QUASI-CHEMICAL ISOTHERM FOR HYDROGEN ON DIMER ROWS

A guided derivation with pauses for prediction

1. The model and its conventions

A surface offers N equivalent adsorption sites. Each site has z nearest neighbours, with z ≥ 2, and holds at most one adsorbed unit. The coverage θ is the fraction of occupied sites, with 0 < θ < 1.

Two adsorbed units on neighbouring sites contribute the energy w. Each neighbouring pair is counted once. Attraction means w < 0 and repulsion means w > 0. More distant units do not interact.

For hydrogen on Si(100) dimer rows, take the following model. One site is one surface dimer. It is either bare or carries two H atoms, taken up together from one H₂ molecule. Dimers with a single H atom are excluded, and different rows do not interact. A row is then a chain with z = 2, and the adsorbed unit is an H pair. The derivation keeps z general until the chain is needed.

An isolated adsorbed unit has the partition function q, which includes its binding energy and its internal motion. The gas is ideal, with pressure P and temperature T. Its molecules have the partition function ζ per unit volume, measured from the same energy zero as q. The chemical potential μ is counted per H₂ molecule, hence per adsorbed unit.

Two abbreviations will shorten the algebra:

K = exp(−w/kT),   s = 2θ − 1.

Attraction gives K > 1, repulsion gives K < 1, and w = 0 gives K = 1.

2. Counting neighbouring pairs

There are B = zN/2 bonds between neighbouring sites. Give each bond a first and a second end. Let y₁₁ be the fraction of bonds with both ends occupied, y₀₀ the fraction with both ends empty, and y₁₀ and y₀₁ the two mixed fractions. Take the two mixed orientations as equally frequent and write y₁₀ = y₀₁ = x.

Pause and predict: how many of these fractions remain free once θ is fixed?

One remains free. The Nθ occupied sites have zNθ bond ends. Counting the same ends by bonds gives 2By₁₁ + 2Bx. Since 2B = zN, this means y₁₁ + x = θ. The same count for empty sites gives y₀₀ + x = 1 − θ. Therefore

y₁₁ = θ − x,   y₀₀ = 1 − θ − x.   (1)

All three kinds of fraction are positive if 0 < x < min(θ, 1 − θ). The interaction energy is Bw(θ − x).

3. The quasi-chemical premise

The number of site arrangements with given θ and x is needed. The quasi-chemical premise treats the bonds as if they could be distributed independently, and then corrects the total count:

W = C(θ) · B! / [(By₁₁)! (Bx)! (Bx)! (By₀₀)!].   (2)

The factor C(θ) does not depend on x. It is fixed by requiring that the sum of W over x equals the number of ways to place Nθ units on N sites.

For large N, use Stirling's formula and keep the terms proportional to N. The logarithm of the sum is then the logarithm of its largest term.

Pause and predict: which x makes the uncorrected count largest?

The logarithm of the multinomial factor is

−B[(θ − x) ln(θ − x) + 2x ln x + (1 − θ − x) ln(1 − θ − x)].

Its derivative with respect to x vanishes when (θ − x)(1 − θ − x) = x². Expanding the left side gives θ(1 − θ) − x + x², so x = θ(1 − θ). Equation (1) then gives y₁₁ = θ² and y₀₀ = (1 − θ)², the fractions for independently occupied sites.

At this x the logarithm of the multinomial factor equals

−2B[θ ln θ + (1 − θ) ln(1 − θ)] = −zN[θ ln θ + (1 − θ) ln(1 − θ)].

The required logarithm, for placing Nθ units on N sites, is −N[θ ln θ + (1 − θ) ln(1 − θ)]. The correction must supply the difference:

ln C = (z − 1)N[θ ln θ + (1 − θ) ln(1 − θ)].   (3)

4. The free energy and the pair balance

The Helmholtz free energy consists of the single-unit part −NθkT ln q, the interaction energy and −kT ln W. Divide by NkT and call the result f:

f = −θ ln q + (z/2)(w/kT)(θ − x)
  + (z/2)[(θ − x) ln(θ − x) + 2x ln x + (1 − θ − x) ln(1 − θ − x)]
  − (z − 1)[θ ln θ + (1 − θ) ln(1 − θ)].   (4)

At fixed θ the equilibrium value of x minimises f.

Pause and predict: the condition will have the form of a law of mass action. Which pairs stand on its two sides?

Differentiate (4) with respect to x. The constants from the logarithmic terms are −1 + 2 − 1 = 0, which leaves

(z/2)[−w/kT − ln(θ − x) + 2 ln x − ln(1 − θ − x)] = 0.

Hence

(θ − x)(1 − θ − x)/x² = K.   (5)

In words, y₁₁y₀₀/(y₁₀y₀₁) = exp(−w/kT). Two mixed pairs exchange with one full and one empty pair, and the energy of that exchange is w. This is the origin of the name quasi-chemical.

The second derivative of f is

(z/2)[1/(θ − x) + 2/x + 1/(1 − θ − x)],

which is positive throughout the allowed interval. The stationary point is therefore the unique minimum.

5. Solving for the mixed pairs

Expand (5):

(1 − K)x² − x + θ(1 − θ) = 0.   (6)

Define the positive root

β = [1 − 4θ(1 − θ)(1 − K)]^(1/2).   (7)

Pause and predict: which solution of the quadratic lies in the allowed interval?

The solution with a plus sign in its denominator does:

x = 2θ(1 − θ)/(1 + β).   (8)

To prove this, let m = min(θ, 1 − θ). Equation (7) can be written as

β² = s² + 4θ(1 − θ)K,   (9)

so β > |s| = 1 − 2m. Thus 1 + β > 2(1 − m). Since θ(1 − θ) = m(1 − m), equation (8) gives 0 < x < m.

The other solution for K ≠ 1 is 2θ(1 − θ)/(1 − β). If K > 1, then β > 1 and this solution is negative. If K < 1, then 0 < 1 − β < 2m, so it exceeds 1 − m, which is at least m. It is excluded in both cases. For K = 1, equation (6) is linear, and (8) gives its solution θ(1 − θ).

6. From pairs to chemical potential

The chemical potential follows from μ/kT = df/dθ, with x at its equilibrium value.

Pause and predict: must the derivative of x with respect to θ be calculated?

It need not be. In the total derivative it is multiplied by ∂f/∂x, which vanishes at the minimum. Differentiating (4) at fixed x gives

μ/kT = −ln q + (z/2)[w/kT + ln((θ − x)/(1 − θ − x))]
     − (z − 1) ln(θ/(1 − θ)).

Equation (5) supplies w/kT = ln[x²/((θ − x)(1 − θ − x))]. On insertion, the factor θ − x cancels:

μ/kT = −ln q + z ln[x/(1 − θ − x)] − (z − 1) ln(θ/(1 − θ)).

Collect one factor θ/(1 − θ) outside the zth power:

μ/kT = −ln q + ln(θ/(1 − θ)) + z ln[x(1 − θ)/(θ(1 − θ − x))].   (10)

Now use (8). The fraction of empty pairs is

1 − θ − x = (1 − θ)(β + 1 − 2θ)/(1 + β),

so that

x/(1 − θ − x) = 2θ/(β + 1 − 2θ).

The last bracket in (10) is therefore (2 − 2θ)/(β + 1 − 2θ).

7. Equilibrium with the gas

For the ideal gas, μ = kT ln[P/(ζkT)]. Equate this to the adsorbed chemical potential and define

b = q/(ζkT).   (11)

The quantity b has the dimension of inverse pressure and depends on temperature. The isotherm is

bP = [θ/(1 − θ)] · [(2 − 2θ)/(β + 1 − 2θ)]^z,
β = [1 − 4θ(1 − θ)(1 − exp(−w/kT))]^(1/2).   (12)

Pause and predict: what should the second factor become without interaction, and what should it become near full coverage?

If w = 0, then β = 1 and the second factor is 1. Equation (12) reduces to the Langmuir isotherm, bP = θ/(1 − θ).

Near full coverage, use (9) in the form

(β + 1 − 2θ)(β − 1 + 2θ) = 4θ(1 − θ)K.   (13)

It turns the bracket in (12) into

(2 − 2θ)/(β + 1 − 2θ) = (β − 1 + 2θ)/(2θK).

As θ → 1, β → 1 and the right side tends to 1/K. Its zth power tends to exp(zw/kT). This is the reciprocal of the Boltzmann factor for the interaction of one unit with z occupied neighbours, and for attraction it lowers the pressure needed.

8. A symmetric form

The stability analysis becomes short if filled and empty sites are treated symmetrically. Multiply the two expressions for the bracket just found:

[(2 − 2θ)/(β + 1 − 2θ)]² = [(1 − θ)/(θK)] · (β + s)/(β − s).

Take the logarithm of (12) and insert this square:

ln(bP) = zw/(2kT) + (1 − z/2) ln(θ/(1 − θ))
       + (z/2) ln[(β + s)/(β − s)].   (14)

Pause and predict: what happens when θ is exchanged with 1 − θ?

The exchange reverses s and leaves β unchanged. Both logarithms on the right change sign. Thus ln(bP) − zw/(2kT) is an odd function of s. At half coverage it vanishes, so

bP = exp(zw/(2kT)) at θ = 1/2.   (15)

9. Slope and critical point

A homogeneous layer is stable against separation into regions of slightly different coverage if μ increases with θ. At fixed T this is the condition that ln(bP) increases with θ. If it holds at every coverage, the free energy is a convex function of θ, and the layer is stable against separation into regions of any different coverages.

First differentiate the last logarithm in (14) with respect to s. From 4θ(1 − θ) = 1 − s² and (9),

β² = K + (1 − K)s²,   dβ/ds = (1 − K)s/β.

Therefore

d/ds ln[(β + s)/(β − s)] = 2(β − s dβ/ds)/(β² − s²).

The numerator contains β − s dβ/ds = [β² − (1 − K)s²]/β = K/β. The denominator is β² − s² = K(1 − s²). The derivative is consequently 2/[β(1 − s²)].

Since ds/dθ = 2 and 1 − s² = 4θ(1 − θ), the slope of the full isotherm is

d ln(bP)/dθ = [1 − z/2 + z/(2β)]/[θ(1 − θ)].   (16)

Pause and predict: for z > 2 and attraction, at which coverage does stability fail first on cooling?

For K > 1, β² = K − (K − 1)s² is largest at s = 0, which is half coverage. There β = K^(1/2) = exp(|w|/(2kT)). The numerator of (16) is smallest at that coverage. It reaches zero when β = z/(z − 2), so

exp(|w|/(2kT_c)) = z/(z − 2),

|w|/(kT_c) = 2 ln[z/(z − 2)],   z > 2, w < 0.   (17)

Above T_c the slope is positive at every coverage. At T_c it vanishes at half coverage and is positive elsewhere. Below T_c it is negative in an interval around half coverage. There a homogeneous layer separates into a dilute and a dense phase. The odd symmetry of (14) and the equal-area construction place coexistence at the pressure given by (15).

For z = 2 the numerator of (16) is 1/β, which is positive at every T > 0. The chain has no transition at nonzero temperature. This agrees with (17) as z decreases towards 2: the logarithm diverges and T_c tends to zero.

10. Why the result is exact for the chain

So far the isotherm rests on the counting premise (2). For z = 2, the nearest-neighbour model can be solved without that premise.

Close a long row into a ring. Let nᵢ be 0 for a bare dimer and 1 for a dimer carrying an H pair. Each occupied site contributes q exp(μ/kT) to the grand-canonical weight. By the gas relation and (11), this factor is bP. Call it λ. Each neighbouring occupied pair contributes K.

Share the site factor equally between the two adjoining bonds. The weight of a bond is then an entry of the matrix

M₀₀ = 1,   M₀₁ = M₁₀ = λ^(1/2),   M₁₁ = λK.   (18)

The grand partition function is the trace of the Nth power of M. All entries are positive. By the Perron–Frobenius theorem, M has a largest eigenvalue Λ with a positive eigenvector (v₀, v₁), which can be normalised so that v₀² + v₁² = 1. As N → ∞, the probability of neighbouring occupations n and m becomes

yₙₘ = vₙMₙₘvₘ/Λ.   (19)

Summing over m and using the eigenvalue equation gives the site probabilities v₁² = θ and v₀² = 1 − θ.

Pause and predict: what is y₁₁y₀₀/y₁₀² for this chain?

The eigenvector components cancel:

y₁₁y₀₀/y₁₀² = M₁₁M₀₀/M₁₀² = K.

This is the pair balance (5), now obtained without approximate counting. With the same sum rules (1), it gives the same x. Equation (19) also gives

y₁₀/y₀₀ = λ^(1/2)v₁/v₀ = λ^(1/2)[θ/(1 − θ)]^(1/2).

Square this relation and solve for λ:

bP = [(1 − θ)/θ][x/(1 − θ − x)]².

With x/(1 − θ − x) = 2θ/(β + 1 − 2θ), this is (12) for z = 2. The quasi-chemical isotherm is therefore exact for the infinite chain with nearest-neighbour interaction.

11. Coverage at a given pressure

For the chain, (12) can be inverted. Setting z = 2 in (14) removes the logarithm of θ/(1 − θ):

ln(bPK) = ln[(β + s)/(β − s)].

Define H = ½ ln(bPK). Exponentiation gives (β + s)/(β − s) = exp(2H), hence s = β tanh H. Square this and insert β² = K + (1 − K)s²:

s²[1 − (1 − K)tanh²H] = K tanh²H.

Multiply by cosh²H and use cosh²H − sinh²H = 1:

s² = sinh²H/(sinh²H + 1/K).

Because β is positive, s has the sign of H. With θ = (1 + s)/2,

θ = ½[1 + sinh H/(sinh²H + exp(w/kT))^(1/2)].   (20)

12. Numerical illustration: a model hydrogenated dimer row

Let the row be in equilibrium with H₂ at T = 700 K and P = 40 Pa. The model uses an assumed pair energy w = −0.08 eV between neighbouring hydrogenated dimers and an assumed adsorption constant b = 0.01 Pa⁻¹ at this temperature. The results belong to this model.

Pause and predict: will the coverage lie above or below the Langmuir value for the same b and P?

The pair factor is K = exp(−w/kT) = 3.77, and the reduced pressure is bP = 0.400. These give H = 0.205. Equation (20) yields

θ = 0.686.

Without interaction, the coverage would be bP/(1 + bP) = 0.286. The attraction raises the coverage.

With attraction, the coverage climbs from low to high values over a narrower range of pressure than without interaction. The curves show θ from (20) for w = −0.08 eV and from the Langmuir isotherm, both at T = 700 K with b = 0.01 Pa⁻¹. The vertical line marks the applied pressure of 40 Pa, where the two coverages just calculated can be compared.

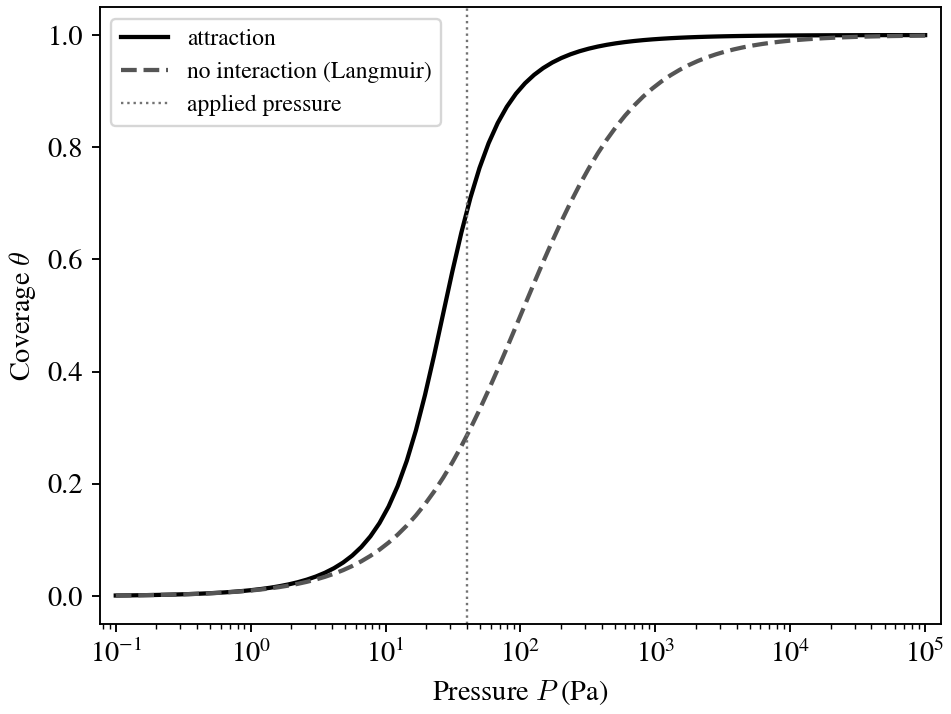

To check the result in (12), calculate β = 1.84 from (7). The right side of (12) with z = 2 is then 0.400, which reproduces the reduced pressure.

Equation (8) gives x = 0.152. This number also measures clustering. Going once around the ring, each uninterrupted run of hydrogenated dimers ends with one occupied-to-empty bond. There are Nx such bonds and Nθ hydrogenated dimers, so the mean run length is θ/x = 4.52 dimers. Independent occupation at the same coverage has x = θ(1 − θ) and a mean run length of 1/(1 − θ) = 3.18 dimers. The attraction lengthens the runs.

Finally, (15) gives the pressure for half coverage, P = exp(w/kT)/b = 26.5 Pa. The applied pressure is higher, in agreement with a coverage above one half.